STEP RESPONSE OF AN OPEN-ENDED DISTRIBUTED RC LINE

Student: A wire has a resistance R and a capacitance C, so its delay is set by RC. Why do I need an infinite series for the voltage at its far end?

Lecturer: Because R and C are spread along the same length, and the series is what that spreading produces. Take a uniform line of length L, total series resistance R and total capacitance C to conductors at fixed potential. It is uncharged for t < 0. At t = 0 an ideal source sets the near end, x = 0, to V0 and holds it there. The far end, x = L, is open. The claim for t > 0 is

v(L,t)/V0 = 1 − (4/π) Σ (−1)ⁿ/(2n+1) · exp[−(2n+1)²π²t/(4RC)], n = 0, 1, 2, …

Half of V0 is reached at t50 = 0.379 RC and nine tenths at t90 = 1.03 RC.

Student: Before any series, I want the equation it solves.

Lecturer: Count the current i as positive towards the far end. Ohm's law on a short piece gives −∂v/∂x = (R/L) i. Conservation of charge on the same piece gives −∂i/∂x = (C/L) ∂v/∂t. Differentiate the first equation and insert the second:

∂²v/∂x² = (RC/L²) ∂v/∂t.

Now use ξ = x/L, T = t/(RC) and y = v/V0. Then

∂²y/∂ξ² = ∂y/∂T,
y = 1 at ξ = 0,
∂y/∂ξ = 0 at ξ = 1,
y → 0 as T → 0 for 0 < ξ ≤ 1.

The second boundary condition says that no current leaves the open end. R, C and L have dropped out, so every delay of this line is a pure number times RC.

FIRST DERIVATION: PROJECTION ON SPATIAL MODES

Student: You are about to guess a product of a function of ξ and a function of T. Why should the answer have that form?

Lecturer: I won't guess it. Define the missing voltage u = 1 − y. It obeys the same equation, with u = 0 at ξ = 0, ∂u/∂ξ = 0 at ξ = 1, and u → 1 as T → 0 inside the line. Choose the sines that satisfy the same two boundary conditions:

sin(kₙξ), with cos kₙ = 0, so kₙ = (2n+1)π/2.

They are orthogonal on 0 < ξ < 1, and the integral of each square is 1/2. So the coefficient of u along the n-th sine is

cₙ(T) = 2 ∫₀¹ u(ξ,T) sin(kₙξ) dξ.

This is a definition, and it holds whatever form u has.

Student: Then you still have to know u to find cₙ.

Lecturer: The differential equation supplies the coefficient without it. Differentiate with respect to T, replace ∂u/∂T by ∂²u/∂ξ², and integrate by parts twice:

dcₙ/dT = 2 [ (∂u/∂ξ) sin(kₙξ) − kₙ u cos(kₙξ) ]₀¹ − kₙ² cₙ.

At ξ = 1 the first bracketed term vanishes because ∂u/∂ξ = 0, and the second because cos kₙ = 0. At ξ = 0 they vanish because sin 0 = 0 and u = 0. What remains is

dcₙ/dT = −kₙ² cₙ, so cₙ(T) = cₙ(0) exp(−kₙ²T).

The starting value follows from u → 1:

cₙ(0) = 2 ∫₀¹ sin(kₙξ) dξ = 2(1 − cos kₙ)/kₙ = 2/kₙ = 4/[(2n+1)π].

Student: A list of coefficients is not yet a function. What if u has a part that none of your sines can see?

Lecturer: The sines are the eigenfunctions of a regular Sturm–Liouville problem, and the theorem for such problems says that they are complete. A square-integrable function whose coefficients all vanish is zero almost everywhere. Hence

u(ξ,T) = Σ 4/[(2n+1)π] · sin(kₙξ) exp(−kₙ²T).

For any T > 0 the exponentials make this sum converge uniformly in ξ. Its value is then a continuous function, and so is u, so the two agree at every point, the far end included.

Student: And the alternating sign?

Lecturer: Set ξ = 1. Then sin kₙ = sin[(2n+1)π/2] = (−1)ⁿ. With kₙ² = (2n+1)²π²/4 and T = t/(RC), the expression y = 1 − u is the stated series.

SECOND DERIVATION: TRANSFER FUNCTION AND ITS POLES

Student: All of that hangs on completeness. Can you get there without sines in space?

Lecturer: Yes. Transform in time and solve the spatial problem in closed form. For Re s > 0 let

Y(ξ,s) = ∫₀^∞ e^(−sT) y(ξ,T) dT.

Since y starts from zero inside the line, the equation becomes

d²Y/dξ² = sY, with Y(0,s) = 1/s and dY/dξ = 0 at ξ = 1.

Write q = √s. The solution with zero slope at ξ = 1 is a multiple of cosh[q(1 − ξ)], and the near end fixes the multiple:

Y(ξ,s) = cosh[q(1 − ξ)]/(s cosh q).

At the far end, Y(1,s) = 1/(s cosh √s).

Student: There is a square root in it. Doesn't that give you a branch cut to integrate around?

Lecturer: No. The power series of cosh q contains even powers of q, so cosh √s is a power series in s that converges everywhere. The singularities of Y(1,s) are therefore poles. To find them, put q = a + ib with real a and b:

|cosh q|² = sinh²a + cos²b.

This vanishes when a = 0 and cos b = 0. So the poles lie at s = 0 and at s = −kₙ², with the same kₙ = (2n+1)π/2 as before, now obtained as zeros of a denominator.

Student: Then you invert by adding residues. I have seen that done with the remaining arc simply waved away.

Lecturer: Let's bound it. The inversion integral is

y(1,T) = (1/2πi) ∫ e^(sT) Y(1,s) ds along Re s = σ > 0.

It converges absolutely, because Re q grows without limit along this line and cosh q grows exponentially with it. Close the path to the left with the part of the circle |s| = N²π² that has Re s ≤ σ, where N is a positive integer. On that circle |q| = Nπ.

If |a| ≥ 1, then |cosh q| ≥ sinh 1 > 1.

If |a| < 1, then Nπ − |b| = a²/(Nπ + |b|) < 1/π, so |cosh q| ≥ |cos b| > cos(1/π).

In both cases |cosh q| > cos(1/π), a bound independent of N. Therefore |s Y(1,s)| < 1/cos(1/π) on the arc. With s = |s|e^(iθ) we have |ds| = |s| dθ, and the arc integral is smaller in magnitude than

[1/cos(1/π)] ∫ exp(T Re s) dθ.

For T > 0 the integrand is at most e^(σT), and it tends to zero at every angle with Re s < 0 as N grows. The range of angles with 0 ≤ Re s ≤ σ shrinks to nothing. So the arc contributes zero in the limit, and the sum of residues is the answer.

Student: Then show me the residues, signs included.

Lecturer: At s = 0, cosh 0 = 1, so the residue is 1. At s = −kₙ² we need the slope of the denominator's second factor:

d(cosh √s)/ds = sinh q/(2q).

With q = ikₙ this equals sin kₙ/(2kₙ) = (−1)ⁿ/(2kₙ). It is not zero, so the pole is simple. Its residue is

exp(−kₙ²T) / [ (−kₙ²)(−1)ⁿ/(2kₙ) ] = −(−1)ⁿ (2/kₙ) exp(−kₙ²T).

Since 2/kₙ = 4/[(2n+1)π], adding all residues gives

y(1,T) = 1 − (4/π) Σ (−1)ⁿ/(2n+1) · exp[−(2n+1)²π²T/4].

This is the same series.

FROM THE SERIES TO THE DELAYS

Student: To get t50 you presumably keep one term. How do you know that the voltage doesn't cross half way, fall back and cross again?

Lecturer: Let aₙ = 4/[(2n+1)π] · exp(−kₙ²T), so that u(1,T) = a₀ − a₁ + a₂ − … . The terms decrease with n, and an alternating series of this kind obeys

a₀ − a₁ < u(1,T) < a₀.

Its slope is

du/dT = −π Σ (−1)ⁿ (2n+1) exp(−kₙ²T).

The ratio of successive magnitudes in this sum is at most 3 exp(−2π²T). For T > T* = ln 3/(2π²) that is below 1, the sum is positive, and u falls steadily.

Student: And before T*?

Lecturer: There the lower bound a₀ − a₁ does the work. Its derivative is −π exp(−π²T/4)[1 − 3 exp(−2π²T)], which is not negative for T ≤ T*. So a₀ − a₁ is at least its value at T = 0, which is 8/(3π). That exceeds 1/2. The far end is therefore still below half of V0 up to T*, and afterwards it rises steadily towards V0. Each of the two levels is crossed once.

Student: So now keep one term.

Lecturer: Setting a₀ = 1 − p for a level p gives

T ≈ (4/π²) ln{4/[π(1 − p)]}.

Since u < a₀, this estimate lies later than the true crossing. Compare it with the root of the series:

p = 1/2: one term 0.37882, series 0.37875
p = 9/10: one term 1.0311, series 1.0311

Student: I still distrust the factor. If I put all of R in front of all of C, I get 1 − exp(−T), and half is reached at T = ln 2 = 0.693. Why is the line faster?

Lecturer: Test it with charge, without either derivation. The final charge beyond position ξ is CV0(1 − ξ), and all of it must pass through the resistance at ξ. The voltage missing at the far end is the sum of the resistive drops along the line. Integrated over all time, it is

∫₀^∞ [V0 − v(L,t)] dt = R ∫₀¹ CV0(1 − ξ) dξ = RCV0/2.

In your lumped circuit all the charge passes through all of R, and the integral is RCV0. Now integrate the series term by term:

∫₀^∞ u(1,T) dT = (16/π³) Σ (−1)ⁿ/(2n+1)³ = (16/π³)(π³/32) = 1/2.

The series passes the test, and your lumped circuit has twice the area.

The open end of the distributed line is compared here with the output of your lumped circuit, for the same total R and C, by plotting v/V0 against t/(RC). The line responds later at first, but it overtakes the lumped circuit well before half of V0. It reaches nine tenths at 1.03 RC, where the lumped circuit needs 2.30 RC.

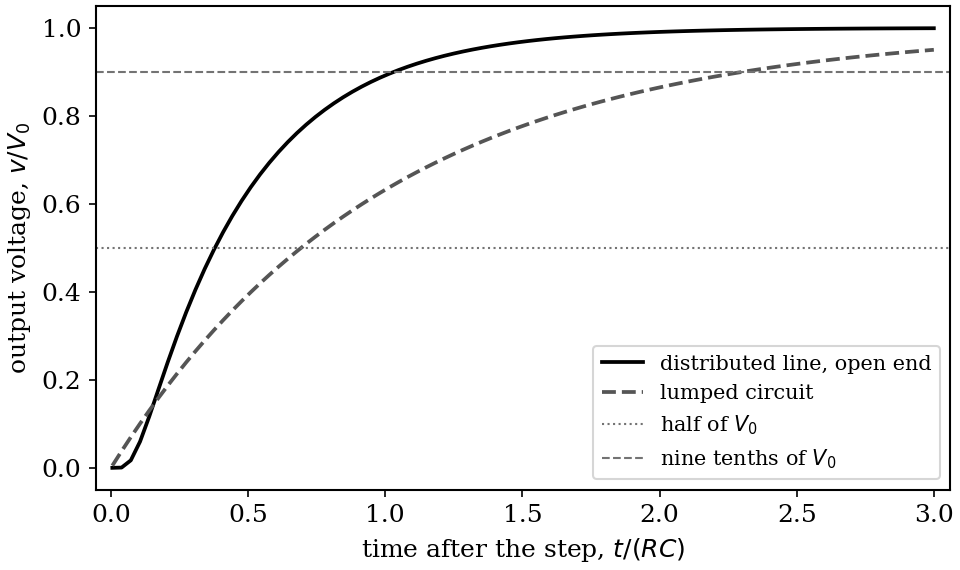

A LOCAL LINE AT 24 nm PITCH

Student: Put it into picoseconds for a ruthenium local line.

Lecturer: I'll use a model metal line for that setting. The pitch is 24 nm. Assume that the line fills half the pitch, a width of 12 nm, with an assumed height of 24 nm and an assumed length of 10 µm. The whole cross-section conducts, with an assumed resistivity of 1.5 × 10⁻⁷ Ω m. The assumed capacitance per length is 2 × 10⁻¹⁰ F/m. Then

R = resistivity × length/(width × height) = 5210 Ω,
C = capacitance per length × length = 2.00 × 10⁻¹⁵ F,
RC = 10.4 ps.

The delays are t50 = 3.95 ps and t90 = 10.7 ps. They belong to the model, since the resistivity, the capacitance and the dimensions other than the pitch were assumed.

Student: If I double the length?

Lecturer: At fixed cross-section and fixed capacitance per length, R and C both double. RC and both delays become four times as large.

WHAT EACH ROUTE ASSUMES

Student: Which premises do the two derivations share?

Lecturer: The circuit itself. Resistance and capacitance per length are uniform and independent of voltage and time. There is no series inductance and no leakage through the dielectric. The surrounding conductors stay at fixed potential. The source is an ideal step with no resistance of its own, the far end carries no load, and the line starts uncharged. Both routes also take the solution to be bounded, and smooth enough for T > 0 that the differential equation holds and differentiation may pass under the integrals.

Student: And separately?

Lecturer: The first route assumes that the sines are complete, which the Sturm–Liouville theorem supplies for these boundary conditions. It also uses continuity of u in ξ up to the far end, to turn equality almost everywhere into equality at ξ = 1.

The second route needs no completeness in space. It assumes the inversion theorem for the Laplace transform, with y(1,T) continuous in time, and the residue theorem. The bound on the arc then justifies adding the residues.

Student: So one route builds the far-end voltage from decaying shapes, and the other reads the decay rates from the zeros of cosh √s.

Lecturer: Yes, and the rates coincide because both come from cos kₙ = 0. The first route gets the weights from the initial charge-free state, the second from the slope of cosh √s at its zeros, and both give 4/[(2n+1)π] with alternating sign at the open end.